# When does an adsorbed NO orbital keep a spin on Au(111)?

## Problem

One 2π orbital of NO couples to the electrons of an Au(111) surface. The adsorbate is described by the Newns-Anderson model at zero temperature, in the Hartree-Fock approximation with a fixed spin axis. The model keeps one of the two 2π orbitals and assumes that the other stays empty. "2π" is the name of the orbital; in the formulas $\pi$ is the number.

| Quantity | Symbol | Value | Origin |
|---|---|---|---|
| Work function of Au(111) | $\Phi$ | 5.33 eV | compiled value, Patra 2017, temperature not stated |
| Depth of the bare level below the vacuum level | $I_a$ | 6.2 eV | assumed |
| Repulsion of two electrons in the orbital | $U$ | 3.0 eV | assumed |
| Level half-width, near position | $\Delta_{\rm near}$ | 1.2 eV | assumed |
| Level half-width, far position | $\Delta_{\rm far}$ | 0.5 eV | assumed |

The two positions are two heights of the molecule above the surface. The model assumes that $I_a$ and $U$ are the same at both. The bare level $\varepsilon_a$ is the energy of the orbital before the repulsion $U$ is added.

1. Derive the condition under which the non-magnetic solution is unstable, and specialise it to the symmetric level $\varepsilon_a=E_F-U/2$.
2. Decide whether the non-magnetic solution is stable at each position.
3. Find the half-width at which the stability changes for the given level.
4. Find the spin moment at the far position and the energy that spin polarisation gains there.

## Solution

### Step 1. The broadened level

The Hamiltonian is

$$H=\sum_{k\sigma}\varepsilon_k n_{k\sigma}+\varepsilon_a\sum_\sigma n_{a\sigma}+\sum_{k\sigma}\left(V_k c^\dagger_{a\sigma}c_{k\sigma}+\text{h.c.}\right)+U n_{a\uparrow}n_{a\downarrow}.$$

In Hartree-Fock, an electron of spin $\sigma$ feels the mean occupation of the opposite spin. Its level is

$$\varepsilon_\sigma=\varepsilon_a+U n_{-\sigma},$$

where $n_\sigma$ from here on denotes the mean occupation $\langle n_{a\sigma}\rangle$.

Eliminating the metal states from the one-electron equations gives the adsorbate Green function

$$G_\sigma(E)=\frac{1}{E-\varepsilon_\sigma-\sum_k |V_k|^2/(E-\varepsilon_k+i0^+)}.$$

Now take a flat band that is symmetric about the energy zero and has half-width $W$. Flat means that

$$\Delta=\pi\sum_k|V_k|^2\,\delta(E-\varepsilon_k)$$

does not depend on energy inside the band. The sum in the denominator of $G_\sigma$ then has the imaginary part $-\Delta$ and the real part

$$\frac{\Delta}{\pi}\ln\left|\frac{W+E}{W-E}\right| .$$

The real part tends to zero as $W\to\infty$ at fixed $E$ and $\Delta$. This is the wide-band limit, and it is used from here on.

> **Predict.** What shape does the density of states of the orbital take, and what does $\Delta$ measure on it?

With $\rho_a=-\operatorname{Im}G_\sigma/\pi$, the density of states per spin is a Lorentzian:

$$\rho_{a\sigma}(E)=\frac{1}{\pi}\,\frac{\Delta}{(E-\varepsilon_\sigma)^2+\Delta^2}.$$

So $\Delta$ is the half-width at half-maximum. Filling the states up to $E_F$ gives

$$n_\sigma=\frac12-\frac1\pi\arctan\frac{\varepsilon_\sigma-E_F}{\Delta}.$$

Solved for the level position, this reads

$$\varepsilon_\sigma-E_F=\Delta\cot(\pi n_\sigma).$$

Inserting it into the Lorentzian at $E=E_F$ gives a form that will be used repeatedly:

$$\rho_{a\sigma}(E_F)=\frac{\sin^2(\pi n_\sigma)}{\pi\Delta}.$$

### Step 2. An energy for any pair of occupations

A solution is unstable if an arbitrarily small change of the occupations lowers the energy at fixed $E_F$. To test this, we need the lowest energy of a determinant whose occupations are prescribed, including values that do not solve the Hartree-Fock equations.

Take one spin channel without $U$ and measure its energy with $-E_F$ per electron. Shift its adsorbate level by $\lambda$, and call the ground-state energy $e(\lambda)$. The Hellmann-Feynman theorem gives $e'(\lambda)=n$. By the variational principle, the lowest unshifted energy at occupation $n$ is

$$K(n)=e(\lambda)-\lambda n,$$

with $\lambda$ chosen so that the ground state has occupation $n$.

> **Predict.** What is $K'(n)$? Differentiate and watch which terms cancel.

The terms with $d\lambda/dn$ cancel because $e'(\lambda)=n$. What remains is $K'(n)=-\lambda$. The shifted level lies at $\varepsilon_a+\lambda=E_F+\Delta\cot(\pi n)$, so

$$K'(n)=\varepsilon_a-E_F-\Delta\cot(\pi n).$$

Integration gives, up to a constant,

$$K(n)=(\varepsilon_a-E_F)\,n-\frac{\Delta}{\pi}\ln\sin(\pi n).$$

In a determinant with a fixed spin axis, $\langle n_{a\uparrow}n_{a\downarrow}\rangle=n_\uparrow n_\downarrow$. The energy of both channels together is therefore

$$\mathcal E(n_\uparrow,n_\downarrow)=K(n_\uparrow)+K(n_\downarrow)+U n_\uparrow n_\downarrow .$$

Setting its first derivatives to zero gives $\lambda_\sigma=U n_{-\sigma}$. These are the Hartree-Fock equations of Step 1, so the stationary points of $\mathcal E$ are the self-consistent solutions.

### Step 3. The criterion

A second derivative of $K$ gives

$$K''(n)=\frac{\pi\Delta}{\sin^2(\pi n)}=\frac{1}{\rho_a(E_F)}.$$

At the non-magnetic solution $n_\uparrow=n_\downarrow=n$, both spins have the same $\rho_a(E_F)$. The matrix of second derivatives of $\mathcal E$ is

$$\begin{pmatrix}1/\rho_a & U\\ U & 1/\rho_a\end{pmatrix}.$$

> **Predict.** Which change of the occupations can lower the energy: adding charge to both spins, or moving charge from one spin to the other?

The eigenvalues are $1/\rho_a+U$ for equal changes and $1/\rho_a-U$ for opposite changes. The first is positive for $U>0$. The second is negative when

$$\boxed{U\rho_a(E_F)>1},\qquad \rho_a \text{ per spin}.$$

The unstable change transfers occupation between the spins, so it creates a moment. In terms of the occupation, the criterion is

$$U\sin^2(\pi n)>\pi\Delta .$$

**Symmetric level.** For $\varepsilon_a=E_F-U/2$, the choice $n=1/2$ puts the Hartree-Fock level at $E_F$ and solves the occupation equation. Then $\rho_a(E_F)=1/(\pi\Delta)$, and the criterion becomes

$$\boxed{U>\pi\Delta}.$$

**A bound for every level position.** At any pair of occupations, the determinant of second derivatives is

$$\frac{(\pi\Delta)^2}{\sin^2(\pi n_\uparrow)\sin^2(\pi n_\downarrow)}-U^2\ \ge\ (\pi\Delta)^2-U^2 .$$

If $U<\pi\Delta$, it is positive everywhere. Since the diagonal elements are positive too, $\mathcal E$ is strictly convex and has at most one stationary point. The non-magnetic solution is then the sole solution.

For the assumed $U$, the symmetric level would change its stability at

$$\Delta_{\rm sym}=\frac{U}{\pi}=\frac{3.0\ \text{eV}}{\pi}=0.955\ \text{eV}.$$

### Step 4. Place the level relative to $E_F$

The Fermi level lies $\Phi$ below the vacuum level just outside the surface, and the bare level lies $I_a$ below the same reference. Hence

$$\varepsilon_a-E_F=\Phi-I_a=5.33\ \text{eV}-6.2\ \text{eV}=−0.870\ \text{eV}.$$

The symmetric position would be $-U/2=-1.50$ eV, so the given level is not symmetric. Define the dimensionless depth

$$x=\frac{E_F-\varepsilon_a}{U}=0.290.$$

For equal occupations, the Hartree-Fock equation becomes

$$n-\frac{\Delta}{U}\cot(\pi n)=x.$$

Its left side rises from $-\infty$ to $+\infty$ as $n$ goes from 0 to 1, so there is one non-magnetic solution for each $\Delta$.

### Step 5. Test the two positions

> **Predict.** The orbital is broader at the near position. Does this favour or oppose a moment?

**Near position.** Here $\Delta/U=0.400$, and the numerical root is $n=0.408$ per spin. Then

$$\rho_a(E_F)=\frac{\sin^2(\pi n)}{\pi\Delta_{\rm near}}=0.244\ \text{eV}^{-1},$$

$$U\rho_a(E_F)=3.0\ \text{eV}\times 0.244\ \text{eV}^{-1}=0.732.$$

This is below 1, so the non-magnetic solution is stable. The convexity bound says more: $\pi\Delta_{\rm near}=3.77$ eV exceeds $U$, so no spin-polarised solution exists at this position in the model.

**Far position.** Here $\Delta/U=0.167$, and the root is $n=0.365$ per spin. Then

$$\rho_a(E_F)=0.529\ \text{eV}^{-1},$$

$$U\rho_a(E_F)=3.0\ \text{eV}\times 0.529\ \text{eV}^{-1}=1.59.$$

This is above 1. The non-magnetic solution is unstable.

### Step 6. Find the half-width where stability changes

At the threshold, $U\rho_a(E_F)=1$, so $\Delta_c=U\sin^2(\pi n_c)/\pi$. Both $\Delta_c$ and $n_c$ are unknown.

> **Predict.** Which equation supplies the second condition, and which unknown can you eliminate?

The occupation equation of Step 4 must hold as well. Inserting $\Delta_c/U=\sin^2(\pi n_c)/\pi$ removes the half-width:

$$n_c-\frac{\sin(2\pi n_c)}{2\pi}=x .$$

The derivative of the left side is $1-\cos(2\pi n_c)\ge0$, which vanishes only at the end points. The left side therefore rises from 0 to 1, and there is one root for $0<x<1$. For $x=0.290$,

$$n_c=0.391,\qquad \Delta_c=\frac{3.0\ \text{eV}}{\pi}\sin^2(\pi n_c)=0.847\ \text{eV}.$$

It remains to show which side is unstable. For $0<x<1/2$, the occupation equation gives $n<1/2$, so $\cot(\pi n)>0$. Differentiating that equation at fixed $x$ gives

$$\frac{dn}{d(\Delta/U)}=\frac{\cot(\pi n)}{1+\pi(\Delta/U)/\sin^2(\pi n)}>0 .$$

A smaller half-width thus means a smaller $n$. Multiplying the instability condition $\Delta/U<\sin^2(\pi n)/\pi$ by $\cot(\pi n)$ and using the occupation equation turns it into

$$n-\frac{\sin(2\pi n)}{2\pi}<x,$$

which holds for $n<n_c$. The non-magnetic solution is therefore unstable for $\Delta<\Delta_c$ and stable for $\Delta>\Delta_c$.

The threshold lies below the symmetric value $\Delta_{\rm sym}=0.955$ eV, because $\sin^2(\pi n_c)<1$.

The plot below shows the threshold half-width $\Delta_c$ against the level depth $x$ for $U=3.0$ eV, together with the two positions of the molecule. The threshold is highest for the symmetric level, $x=1/2$, and falls towards zero as $x$ approaches 0 or 1. At the given depth, the far position lies below the curve, where the non-magnetic solution is unstable, and the near position lies above it, where that solution is stable.

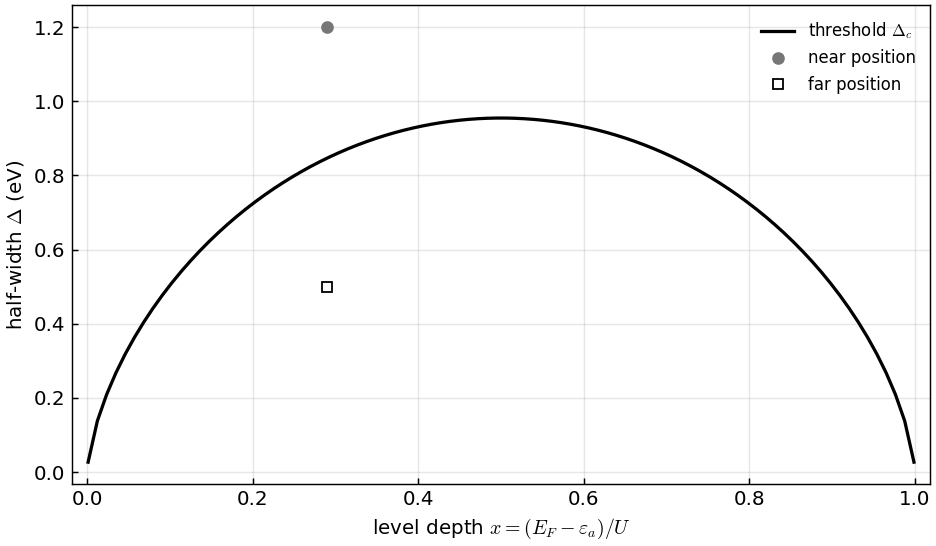

### Step 7. The polarised solution at the far position

Label the majority spin $\uparrow$. The two occupations now differ and obey

$$n_\uparrow=\frac12-\frac1\pi\arctan\frac{\varepsilon_a+U n_\downarrow-E_F}{\Delta_{\rm far}},$$

$$n_\downarrow=\frac12-\frac1\pi\arctan\frac{\varepsilon_a+U n_\uparrow-E_F}{\Delta_{\rm far}}.$$

Substituting the second equation into the first leaves one equation for $n_\uparrow$. Its root on the majority side gives

$$n_\uparrow=0.764,\qquad n_\downarrow=0.108.$$

> **Predict.** On which side of $E_F$ does each spin level lie?

The level positions follow from $\varepsilon_\sigma=\varepsilon_a+Un_{-\sigma}$:

$$\varepsilon_\uparrow-E_F=−0.870\ \text{eV}+3.0\ \text{eV}\times 0.108=−0.547\ \text{eV},$$

$$\varepsilon_\downarrow-E_F=−0.870\ \text{eV}+3.0\ \text{eV}\times 0.764=1.42\ \text{eV}.$$

The majority level lies below $E_F$ and the minority level above it. With the spin factor $g=2$, the magnitude of the moment in the orbital is

$$M=(n_\uparrow-n_\downarrow)\,\mu_B=0.657\ \mu_B .$$

The determinant of second derivatives is positive at this solution, so it is a local minimum of $\mathcal E$. Exchanging the spin labels gives a second minimum with the same energy.

The energy gain is the difference between the non-magnetic and the polarised solution:

$$\mathcal E(n,n)-\mathcal E(n_\uparrow,n_\downarrow)=67.6\ \text{meV}.$$

Its positive sign confirms that the polarised solution has the lower energy.

## Answers

| | Near position | Far position |
|---|---|---|
| Half-width $\Delta$ | 1.2 eV | 0.5 eV |
| Non-magnetic occupation per spin | 0.408 | 0.365 |
| $U\rho_a(E_F)$ | 0.732 | 1.59 |
| Non-magnetic solution | stable | unstable |
| Moment of the solution found | 0 | 0.657 $\mu_B$ |

- The criterion is $U\rho_a(E_F)>1$, with $\rho_a$ per spin, for a wide flat band at zero temperature. For the symmetric level it becomes $U>\pi\Delta$, with $\Delta$ the half-width at half-maximum.
- For the given level, the stability changes at $\Delta_c=0.847$ eV.
- At the far position, spin polarisation lowers the energy by 67.6 meV.

These numbers rest on the assumed $I_a$, $U$ and $\Delta$, so they are results of the model.